# Weighing bookends and weighing domain walls

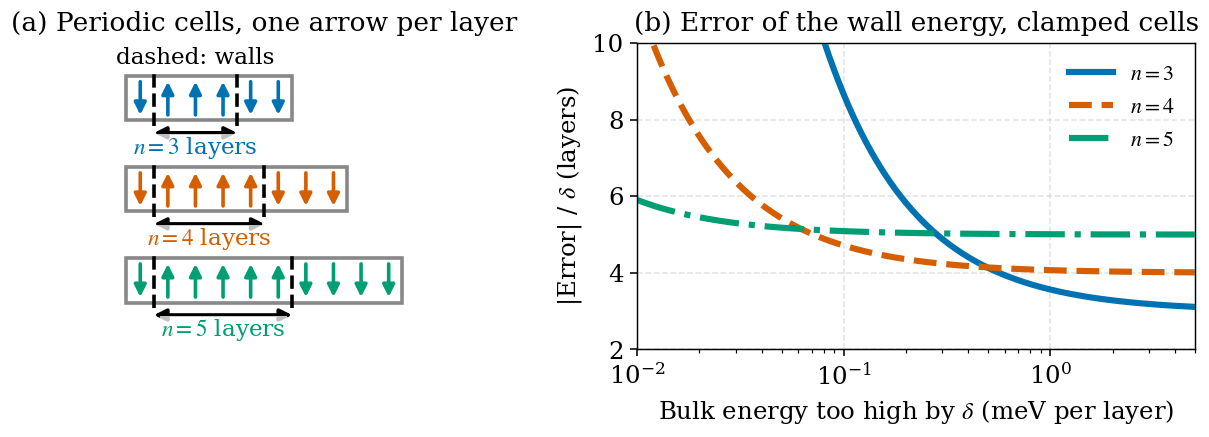

To find the weight of a bookend, you could weigh two of them together with $2n$ identical books, subtract the books and halve the result. If your value for one book is too high by $\delta$, the answer comes out too low by $n\delta$. Fewer books are always better.

The energy of a ferroelectric domain wall, where the electric polarization reverses, can be found in the same way. Each cell in panel (a) repeats endlessly and holds two walls and $2n$ layers. The layers play the part of the books. Here they come from a simple model with illustrative parameters, held at the strain of the relaxed bulk.

**What carries over.** At the right of panel (b), each curve levels off towards its own $n$. This is the bookend rule: the error divided by $\delta$ is just the number of layers charged to each wall. Here the shortest cell wins.

**What changes.** Bookends don't alter each other's weight, but walls do alter each other's energy. Each wall weakens the polarization nearby, which makes the other wall cheaper to form. This lowers the result by an amount $g_n$ that remains even when $\delta$ is tiny, so

$$\frac{|\text{Error}|}{\delta}=n+\frac{g_n}{\delta}.$$

Going from left to right, follow whichever curve is lowest. It changes colour twice, so each cell has a range where it is the best of the three. At a change from $n+1$ to $n$ layers, the two errors are equal:

$$\delta=g_n-g_{n+1}.$$

Each handover therefore measures how much wall interaction one extra layer removes. Read $\delta$ at both handovers, remembering that the axis is logarithmic. The right-hand value is about eight times the left-hand one, as expected for an interaction that shrinks about eightfold per layer.

Divide the left-hand value by eight again and you land just outside the plot. Only below that $\delta$ would a six-layer spacing beat five. Each further layer is worth adding only if the bulk energy is known about eight times better.